Dear colleague,

You want to form ground-state Cs₂ through a short-lived excited level and need to know how much is lost there. For slow pulses the answer is

P = exp(−4Γ ∫ θ̇²/Ω² dt),  |c₂|² = 4θ̇²/Ω²,

where P is the transfer efficiency and |c₂|² the population of the excited level. At this order the one-photon detuning Δ drops out of both. At constant Ω the best mixing angle rises linearly in time, and the loss exponent is then π²Γ/(Ω²T). Below are two derivations, some model numbers, and the assumptions of each route.

THE MODEL AND ITS CONVENTIONS

State |1⟩ is the weakly bound molecule, |2⟩ the excited level and |3⟩ the rovibrational ground state. The pump couples |1⟩ to |2⟩ with real Rabi frequency Ωp, and the Stokes field couples |2⟩ to |3⟩ with Ωs. The coupling energies are ħΩp/2 and ħΩs/2. All frequencies are angular. I use the rotating-wave approximation and exact two-photon resonance. The rotating-frame energy of |2⟩ is ħΔ, and Γ is its population decay rate. I assume that every decay leaves the three states for good. The amplitudes then obey

(1) ċ₁ = −(i/2) Ωp c₂
(2) ċ₂ = −(i/2)(Ωp c₁ + Ωs c₃) − (Γ/2 + iΔ) c₂
(3) ċ₃ = −(i/2) Ωs c₂

Write Ωp = Ω sin θ and Ωs = Ω cos θ, so that Ω = √(Ωp² + Ωs²) is your Ω_rms. The transfer starts in |1⟩ at t = 0 with θ = 0 and ends at t = T with θ = π/2, so the Stokes field comes first.

"Slow" has a definite meaning here: θ and Ω are fixed smooth functions of s = t/T, Ω stays above a positive minimum, Γ and Δ are fixed, and T grows. Then θ̇ is of order 1/T, and so is the loss exponent. Terms of order 1/T² in ln P are dropped. Since exp(−x) and 1 − x differ by order x², the two forms of P agree at the order kept.

FIRST DERIVATION: BARE AMPLITUDES AND THE LOSS OF NORM

This route asks what amplitude in |2⟩ is needed to carry the population across, and then counts the decay from it. Take a ramp with θ̇ = 0 at both ends.

Expand each amplitude as c = c⁽⁰⁾ + c⁽¹⁾/T + c⁽²⁾/T² + …, with coefficients that depend on s. Each time derivative brings a factor 1/T.

At order zero, (1) and (3) give c₂⁽⁰⁾ = 0, because sin θ and cos θ do not vanish together. Equation (2) gives c₁⁽⁰⁾ sin θ + c₃⁽⁰⁾ cos θ = 0. Hence

c₁⁽⁰⁾ = A cos θ,  c₃⁽⁰⁾ = −A sin θ.

At order 1/T, now written in ordinary time, (1) and (3) become

Ȧ cos θ − Aθ̇ sin θ = −(i/2) Ω sin θ c₂
−Ȧ sin θ − Aθ̇ cos θ = −(i/2) Ω cos θ c₂

Multiply the first by cos θ, the second by −sin θ, and add: Ȧ = 0, so A keeps its initial value 1. Multiply instead by sin θ and cos θ, and add: −θ̇ = −(i/2)Ωc₂. Therefore

(4) c₂ = −2iθ̇/Ω,  |c₂|² = 4θ̇²/Ω².

Neither Γ nor Δ was needed. They enter through (2), which at the same order fixes the other small component:

c₁ sin θ + c₃ cos θ = (2i/Ω)(Γ/2 + iΔ) c₂.

Both small components vanish at t = 0 because θ̇ does, so the expansion matches the initial state through order 1/T. The error can be bounded. Carried through second order, the expansion satisfies (1)–(3) up to a source of order 1/T³. Equations (1)–(3) never increase the norm, so over the time T this source builds up an error of order 1/T² at most. The initial mismatch is also of order 1/T². Thus (4) holds with an error of order 1/T².

Now count the loss. From (1)–(3), the total population N = |c₁|² + |c₂|² + |c₃|² obeys

Ṅ = −Γ|c₂|².

Inserting (4) and integrating gives

N(T) = 1 − 4Γ ∫ θ̇²/Ω² dt + order 1/T².

At t = T the amplitudes c₁ and c₂ are at most of order 1/T. The population outside |3⟩ is therefore of order 1/T², and P equals N(T) at the order kept. Taking the logarithm gives the stated exponential.

For the best ramp, use the Cauchy–Schwarz inequality:

(π/2)² = (∫ θ̇ dt)² ≤ ∫ θ̇²/Ω² dt · ∫ Ω² dt.

The leading loss exponent is therefore at least π²Γ/∫Ω² dt, with equality when θ̇ is proportional to Ω². For constant Ω this means linear θ and the exponent π²Γ/(Ω²T). Ramps with flat ends approach this bound as the rounded edges take up a smaller fraction of T.

SECOND DERIVATION: THE DARK STATE AND ITS MEMORY

This route never counts the decayed population. It follows one amplitude and finds its damping. Define

|D⟩ = cos θ |1⟩ − sin θ |3⟩,  |B⟩ = sin θ |1⟩ + cos θ |3⟩.

The fields do not couple |D⟩ to |2⟩, while |B⟩ couples to it with the full Ω. Differentiation gives d|D⟩/dt = −θ̇|B⟩ and d|B⟩/dt = θ̇|D⟩. With the state written as d|D⟩ + b|B⟩ + c₂|2⟩, the equations are

(5) ḋ = −θ̇ b
(6) ḃ = θ̇ d − (i/2) Ω c₂
(7) ċ₂ = −(i/2) Ω b − (Γ/2 + iΔ) c₂

Treat (b, c₂) as a driven pair. Without the drive θ̇d it evolves as v̇ = −iKv, with

K = [[0, Ω/2], [Ω/2, Δ − iΓ/2]].

Both modes of K are damped when Γ > 0. For an eigenvector (x, y) with eigenvalue k, the imaginary part of k times |x|² + |y|² equals −Γ|y|²/2. If y were zero, the second row would give Ωx/2 = 0, and the eigenvector would vanish. So y ≠ 0 and Im k < 0. By the stability theorem for slowly varying linear systems with uniformly damped modes, the pair's propagator U(t, t′) decays over a memory time that stays bounded as T grows.

The pair starts empty, so

(b, c₂)(t) = ∫₀ᵗ U(t, t′) (1, 0) θ̇(t′) d(t′) dt′.

Within the memory time, θ̇, d and Ω hardly change: taking their values at time t costs an error of order 1/T² in b and c₂. After the initial memory time the lower limit can be moved to −∞. The integral of exp(−iKτ) over τ from 0 to ∞ is (iK)⁻¹, and its first column gives

(8) b = (2Γ + 4iΔ) θ̇ d/Ω²,  c₂ = −2iθ̇ d/Ω.

With |d|² = 1 at leading order, the second result is the stated population of |2⟩, valid after the initial memory time. Inserting the first into (5) gives

ḋ = −(2Γ + 4iΔ)(θ̇²/Ω²) d.

The real part damps d, and the imaginary part turns its phase. Hence

|d(T)|² = exp(−4Γ ∫ θ̇²/Ω² dt),

while Δ contributes the phase −4Δ ∫ θ̇²/Ω² dt. At θ = π/2 the dark state is −|3⟩, so P = |d(T)|².

An abrupt start of the ramp is allowed. During the initial memory time b differs from (8) by order 1/T, and (5) multiplies this by θ̇, again of order 1/T. The change in ln P is of order 1/T².

For the best ramp at constant Ω, write θ = πt/(2T) + η, with η = 0 at both ends. The cross term in ∫θ̇² dt is proportional to η(T) − η(0) and vanishes, so

∫ θ̇² dt = π²/(4T) + ∫ η̇² dt.

Any departure from the straight line adds loss. With η = 0 the exponent is 4Γ/Ω² times π²/(4T), which is π²Γ/(Ω²T).

NUMBERS FOR A MODEL DIMER

The following values are assumed, so the results belong to the model and not to a measured Cs₂ level: Ω = 5 × 10⁷ s⁻¹, Γ = 5 × 10⁷ s⁻¹ and T = 10⁻⁵ s. For the linear ramp, your pulses are

Ωp = Ω sin(πt/2T),  Ωs = Ω cos(πt/2T).

The leading loss exponent is 0.01974, which gives P = 0.98045. The population of |2⟩ is 3.95 × 10⁻⁵.

This ramp also permits a direct check. With θ̇ = π/(2T) and constant Ω, the coefficients in (5)–(7) are constant, and one matrix exponential solves them without the slow-ramp approximation. It gives

Δ = 0: −ln P = 0.01974, P = 0.98045
Δ = 2 × 10⁷ s⁻¹ (assumed): −ln P = 0.01979, P = 0.98041

If you prefer pulses with flat ends, take θ = (π/2) sin²(πt/2T). Then ∫θ̇² dt = π⁴/(32T), and the leading exponent is π²/8 times that of the linear ramp, here 0.02435. At constant Ω, doubling T halves the leading exponent, as does doubling Ω² at fixed T.

T is varied in the plot of the loss exponent −ln P for the linear ramp, with Ω = 5 × 10⁷ s⁻¹ and Γ = 5 × 10⁷ s⁻¹ held fixed. The leading result is compared with the matrix-exponential solutions for Δ = 0 and Δ = 2 × 10⁷ s⁻¹. At the shortest times both full solutions lose more than the leading result predicts, and as T grows they merge with its straight line.

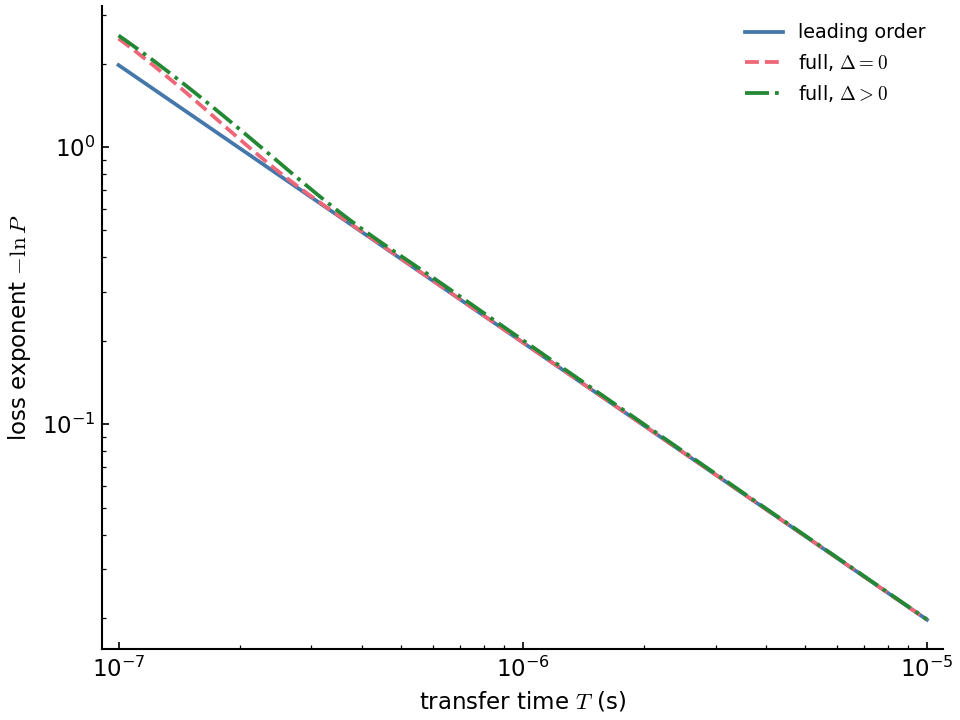

WHAT EACH ROUTE ASSUMES

Both routes assume the three-state model, the rotating-wave approximation, two-photon resonance, real Rabi frequencies and decay out of the three states. Both keep Ω above a positive minimum and hold Γ and Δ fixed as T grows.

The first route also assumes that θ̇ vanishes at both ends, so that the initial state fits the slow expansion. Its error bound needs a norm that does not grow, which Γ ≥ 0 ensures. It does not need damping of the pair (b, c₂).

The second route does need that damping, hence Γ > 0, and a T long compared with the memory time. In return it allows θ̇ to start and stop abruptly, and so covers the linear ramp itself.